\section{Minimum Bias-Pulse Width for Full Ion Acceleration}

A singly charged ion that starts at the edge of a collisionless Child-law sheath needs the time
\begin{equation}
\tau=\frac{\sqrt2}{\omega_{pi}}\,r^{1/4},\qquad r=\frac{V}{T_e/2},
\label{eq:result}
\end{equation}
to reach the surface. Here $V$ is the sheath voltage, $T_e$ is the electron temperature in volts, and $\omega_{pi}$ is the ion plasma frequency at the sheath edge. The derivation below first obtains this time from the stationary sheath. It then applies the stationary field for a finite pulse and finds which ion energies the pulse can produce.

\subsection{Premises and conventions}

The sheath is planar. The coordinate $x$ runs from the sheath edge, $x=0$, to the surface, $x=s$. The potential $\phi$ and the field $E=-d\phi/dx$ satisfy
\begin{equation}
\phi(0)=0,\qquad E(0)=0,\qquad \phi(s)=-V,\qquad V>0 .
\label{eq:boundary}
\end{equation}
The following premises define the stationary sheath.
\begin{enumerate}
\item The ions have charge $e$ and mass $M$. They neither collide nor are created inside the sheath.
\item The sheath contains no electrons, so its space charge is that of the ions.
\item The ion density at the edge is $n_s$, and the ion current density has the Bohm value
\begin{equation}
J=en_su_B,\qquad u_B=\sqrt{\frac{eT_e}{M}} .
\label{eq:bohm}
\end{equation}
\end{enumerate}
With $T_e$ in volts, $eT_e$ is the Boltzmann constant times the absolute electron temperature. The ion plasma frequency is an angular frequency,
\begin{equation}
\omega_{pi}=\sqrt{\frac{e^2n_s}{\varepsilon_0M}} .
\label{eq:wpi}
\end{equation}
The speed with which an ion starts at $x=0$ is called $u_0$. The Child-law limit is $u_0\to0$ at fixed $J$. The choice $u_0=u_B$ gives the correction for a finite entry speed.

\subsection{The field seen by a moving ion}

In the stationary flow the current density is the same at every $x$. The charge density is therefore $J/v$, where $v(x)$ is the ion speed, and Gauss's law reads
\begin{equation}
\frac{dE}{dx}=\frac{J}{\varepsilon_0v} .
\label{eq:gauss}
\end{equation}
Let $t$ be the time since the ion left the edge. Along its path $dx=v\,dt$, so the speed cancels:
\begin{equation}
\frac{dE}{dt}=v\frac{dE}{dx}=\frac{J}{\varepsilon_0},
\qquad E=\frac{Jt}{\varepsilon_0} .
\label{eq:fieldtime}
\end{equation}
The integration constant vanishes because $E(0)=0$. Newton's law $M\,dv/dt=eE$ can now be integrated directly. Equations (\ref{eq:bohm}) and (\ref{eq:wpi}) give $eJ/(\varepsilon_0M)=\omega_{pi}^2u_B$, and hence
\begin{align}
v(t)&=u_0+\frac12\omega_{pi}^2u_Bt^2,
\label{eq:speed}\\
x(t)&=u_0t+\frac16\omega_{pi}^2u_Bt^3 .
\label{eq:position}
\end{align}

\subsection{The transit time}

The potential of the stationary sheath does not depend on time, so the energy of each ion is conserved. At the surface
\begin{equation}
\frac12Mv^2=\frac12Mu_0^2+eV .
\label{eq:energy}
\end{equation}
Define the speed that corresponds to the full sheath voltage,
\begin{equation}
v_0=\sqrt{\frac{2e}{M}\,V}=u_B\sqrt r .
\label{eq:v0}
\end{equation}
In the Child-law limit the ion arrives with $v(\tau)=v_0$. Equation (\ref{eq:speed}) with $u_0=0$ then gives
\begin{equation}
\tau^2=\frac{2v_0}{\omega_{pi}^2u_B}
=\frac{2}{\omega_{pi}^2}\,r^{1/2},
\label{eq:tausquare}
\end{equation}
whose positive root is (\ref{eq:result}).

The sheath width follows from (\ref{eq:position}). Since $\omega_{pi}^2u_B\tau^2/2=v_0$,
\begin{equation}
s=\frac{v_0\tau}{3}
=\frac{\sqrt2}{3}\,\lambda_Dr^{3/4},
\qquad
\lambda_D=\sqrt{\frac{\varepsilon_0T_e}{en_s}}=\frac{u_B}{\omega_{pi}} .
\label{eq:width}
\end{equation}
Squaring $s=v_0\tau/3$ and inserting $\tau^2=2\varepsilon_0Mv_0/(eJ)$ gives the Child law,
\begin{equation}
J=\frac{2\varepsilon_0Mv_0^3}{9es^2}
=\frac49\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{s^2} .
\label{eq:child}
\end{equation}
The motion in this limit is $x=s(t/\tau)^3$ and $v=v_0(t/\tau)^2$. Eliminating $t$ and using energy conservation, one finds the stationary profile
\begin{equation}
v=v_0\left(\frac xs\right)^{2/3},\qquad
\phi=-V\left(\frac xs\right)^{4/3} .
\label{eq:profile}
\end{equation}

For ions that enter with the Bohm speed, set $u_0=u_B$ in (\ref{eq:speed}) and (\ref{eq:energy}). Their transit time $\tau_B$ satisfies
\begin{equation}
1+\frac12\omega_{pi}^2\tau_B^2=\sqrt{1+r},
\end{equation}
and therefore
\begin{equation}
\tau_B=\frac{\sqrt2}{\omega_{pi}}
\left(\sqrt{1+r}-1\right)^{1/2} .
\label{eq:taubohm}
\end{equation}
Because $\sqrt{1+r}<1+\sqrt r$ for $r>0$, the time $\tau_B$ is shorter than $\tau$. The ratio $\tau_B/\tau$ tends to 1 as $r\to\infty$.

\subsection{Ion energies produced by one pulse}

The pulse is described by a prescribed field in which individual ions move. Two further premises define this model.
\begin{enumerate}
\item For $0<t<t_p$ the potential is the stationary profile (\ref{eq:profile}). Before and after the pulse the field is zero. The changing ion distribution does not act back on this field.
\item Each ion starts from rest. It is either at a position $x_0$ with $0<x_0<s$ when the pulse begins, or it enters at $x=0$ during the pulse.
\end{enumerate}
From here on, $t$ is measured from the beginning of the pulse. An ion placed exactly at rest at $x=0$ feels no field and could remain there. The entering ions are therefore understood as the limit $u_0\to0$ of ions with a positive entry speed, which follow the moving solution $x\propto t^3$.

Introduce the dimensionless quantities
\begin{equation}
\xi=\frac xs,\qquad w=\frac v{v_0},\qquad
a=\left(\frac{x_0}{s}\right)^{4/3},
\end{equation}
with $a=0$ for an entering ion. While the pulse is on, energy conservation gives
\begin{equation}
w^2=\xi^{4/3}-a,\qquad \xi=(w^2+a)^{3/4} .
\label{eq:scaledenergy}
\end{equation}
The time element is $dx/v=(s/v_0)\,d\xi/w$, and $s/v_0=\tau/3$. From (\ref{eq:scaledenergy}),
\begin{equation}
\frac{d\xi}{w}=\frac32\,\frac{dw}{(w^2+a)^{1/4}} .
\end{equation}
The time needed to reach the scaled speed $w_1$ from rest is thus
\begin{equation}
t(w_1,a)=\frac\tau2\int_0^{w_1}\frac{dw}{(w^2+a)^{1/4}} .
\label{eq:timetow}
\end{equation}

Let the ion acquire the energy $W=\eta\,eV$, so that $w_1=\sqrt\eta$. It must reach this speed no later than at the surface, where $\xi=1$. Equation (\ref{eq:scaledenergy}) then requires $\eta+a\le1$. The integrand in (\ref{eq:timetow}) decreases as $a$ increases, so the shortest time belongs to the largest allowed value, $a=1-\eta$. The minimum pulse width for energy $\eta\,eV$ is
\begin{equation}
t_{\min}(\eta)=\frac\tau2\int_0^{\sqrt\eta}
\frac{dw}{(w^2+1-\eta)^{1/4}} .
\label{eq:tmin}
\end{equation}
For full acceleration, $\eta=1$, the condition $\eta+a\le1$ leaves $a=0$. The ion must start at the edge, and
\begin{equation}
t_{\min}(1)=\frac\tau2\int_0^1\frac{dw}{\sqrt w}=\tau .
\label{eq:full}
\end{equation}
The transit time is therefore the minimum pulse width for the energy $eV$.

As $\eta$ grows, both the integrand and the upper limit in (\ref{eq:tmin}) grow. Consequently $t_{\min}(\eta)<\tau$ for $\eta<1$: ions that start inside the sheath can reach a lower energy in a shorter pulse. A bound on this energy follows from $w^2+1-\eta\le1$ within the range of integration. The integrand is then at least 1, so $t_{\min}(\eta)\ge\tau\sqrt\eta/2$. Every ion accelerated by a pulse of width $t_p$ must satisfy
\begin{equation}
W\le eV\left(\frac{t_p}{\tau/2}\right)^2 .
\label{eq:bound}
\end{equation}
For $t_p<\tau/2$ this bound lies below $eV$, and for $t_p\ll\tau$ it is a small fraction of $eV$. Such a pulse cannot produce a peak at $eV$.

The minimum pulse width climbs steeply toward $\tau$ as the energy fraction $\eta$ approaches 1, where the advantage of starting inside the sheath disappears. The figure shows $t_{\min}(\eta)$ from (\ref{eq:tmin}) between the lower bound $\tau\sqrt\eta/2$ and the time $\tau\eta^{1/4}$ that an ion entering at the edge needs for the same energy. All times are in units of $\tau$, so the curves do not depend on the choice of $V$, $T_e$ or $n_s$.

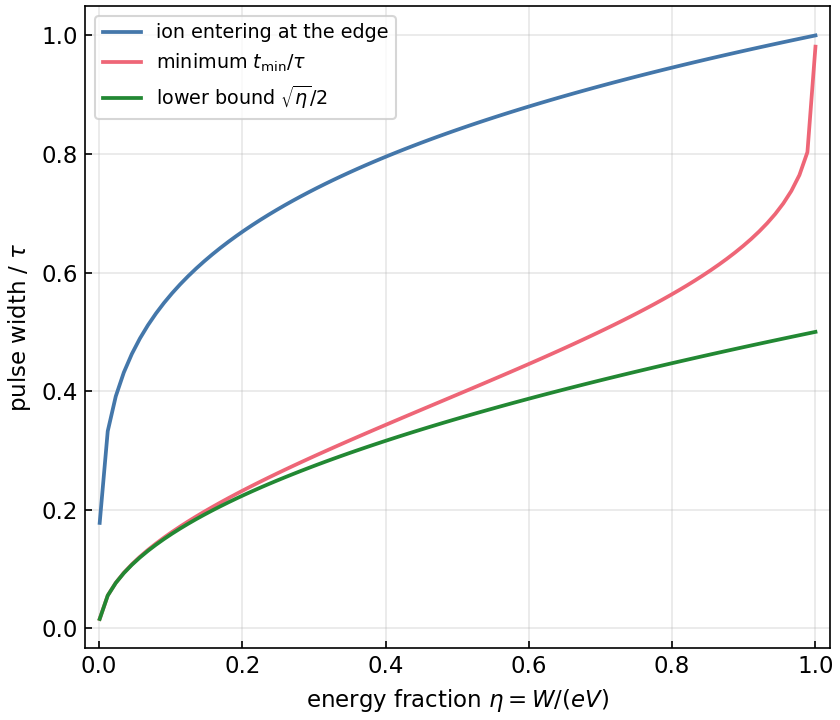

\subsection{How much of the ion flux reaches full energy}

The condition $t_p\ge\tau$ permits full acceleration, but it does not by itself put most ions at the energy $eV$. Suppose ions enter the sheath at a constant rate $\Gamma$ per unit area during the pulse. An ion that enters at time $t_e$ has the time $t_p-t_e$ available, and its final energy is
\begin{equation}
W=
\begin{cases}
eV, & t_e\le t_p-\tau,\\
eV\left(\dfrac{t_p-t_e}{\tau}\right)^4, & t_e>t_p-\tau .
\end{cases}
\label{eq:finalenergy}
\end{equation}
The second line uses $v=v_0(t/\tau)^2$ with $t$ replaced by the available time. After the pulse such an ion coasts at constant speed, because the field is zero and there are no collisions.

For $t_p\ge\tau$, the number of fully accelerated ions per unit area is $\Gamma(t_p-\tau)$, out of $\Gamma t_p$ that entered. Ions that were already inside the sheath have $a>0$ and finish below $eV$. Including them lowers the fully accelerated share, so this share $f$ obeys
\begin{equation}
f\le1-\frac{\tau}{t_p} .
\label{eq:share}
\end{equation}
A required share $f<1$ therefore needs a pulse width
\begin{equation}
t_p\ge\frac{\tau}{1-f} .
\label{eq:clean}
\end{equation}
Equality gives exactly the share $f$ among the ions that entered during the pulse.

The entering ions that are cut off form a continuous tail. With $\theta=(t_p-t_e)/\tau$, their number per unit area in the interval $d\theta$ is $\Gamma\tau\,d\theta$, and $W=eV\theta^4$. Changing the variable from $\theta$ to $W$ gives
\begin{equation}
\frac{dN}{dW}=\frac14\,\frac{\Gamma\tau}{eV}
\left(\frac{W}{eV}\right)^{-3/4},\qquad 0<W<eV .
\label{eq:tail}
\end{equation}
This density falls monotonically toward $eV$, and its integral is $\Gamma\tau$. The peak at $eV$ comes from the first line of (\ref{eq:finalenergy}), which requires $t_p>\tau$ for a nonzero number of ions. For $t_p<\tau$ the tail ends at $eV(t_p/\tau)^4$.

\subsection{Illustration: CF$_3^+$ ions over silicon nitride}

Consider CF$_3^+$ ions of mass 69.0 amu and a sheath voltage of 500 V above a silicon nitride film. The model plasma has an assumed electron temperature of 3 V and an assumed ion density at the sheath edge of 10¹⁰ cm$^{-3}$. The numbers that follow are results of this model.

Equations (\ref{eq:bohm}) and (\ref{eq:wpi}) give $u_B=$ 2050 m/s and $\omega_{pi}=$ 1.59 × 10⁷ s$^{-1}$. The voltage ratio is $r=$ 333. The transit time and the sheath width are
\[
\tau=\text{380 ns},\qquad
s=\text{4.74 mm} .
\]
With the Bohm entry speed, (\ref{eq:taubohm}) gives $\tau_B=$ 370 ns, which is 2.7 percent shorter than $\tau$.

A pulse of 100 ns is shorter than $\tau/2$. By (\ref{eq:bound}) no ion gains more than 139 eV from it, and an ion that enters at the beginning of the pulse gains 2.40 eV. To bring an ion to the fraction 0.95 of $eV$, (\ref{eq:tmin}) requires a pulse of at least 269 ns. The full energy of 500 eV requires 380 ns. If the fraction 0.9 of the ions entering during the pulse is to have the full energy, (\ref{eq:clean}) gives $t_p=$ 3800 ns.

The last pulse also tests the premise of constant sheath voltage, because the arriving ions charge the nitride surface. Take a film of thickness $d=$ 100 nm with an assumed relative permittivity $\kappa=$ 7. The voltage between the sheath edge and the electrode below the film is held constant during the pulse:
\begin{equation}
V+E_fd=\text{constant},\qquad
\kappa\varepsilon_0E_f=\varepsilon_0E_s+\sigma ,
\end{equation}
where $E_f$ is the field in the film, $\sigma$ is the surface charge density, and $E_s=\frac43(V/s)$ is the sheath field at the surface. At fixed $J$, (\ref{eq:child}) gives $s\propto V^{3/4}$, so $E_s\propto V^{1/4}$. If $V$ rose while $\sigma$ grew, $E_f$ would rise as well, and the sum $V+E_fd$ could not stay constant. Hence $V$ and $E_s$ fall, and $E_f$ increases by less than the added surface charge divided by $\kappa\varepsilon_0$. Let the ion current density at the surface have the stationary value $J$ throughout the pulse. The added charge per unit area is then $Jt_p$, and the loss of sheath voltage is bounded by
\begin{equation}
|\Delta V|<\frac{Jt_pd}{\kappa\varepsilon_0}=\text{20.1 mV} .
\end{equation}
This is less than one thousandth of $V$. In this model the film therefore leaves the sheath voltage constant to that accuracy over the pulse, and the minimum width for full acceleration remains 380 ns.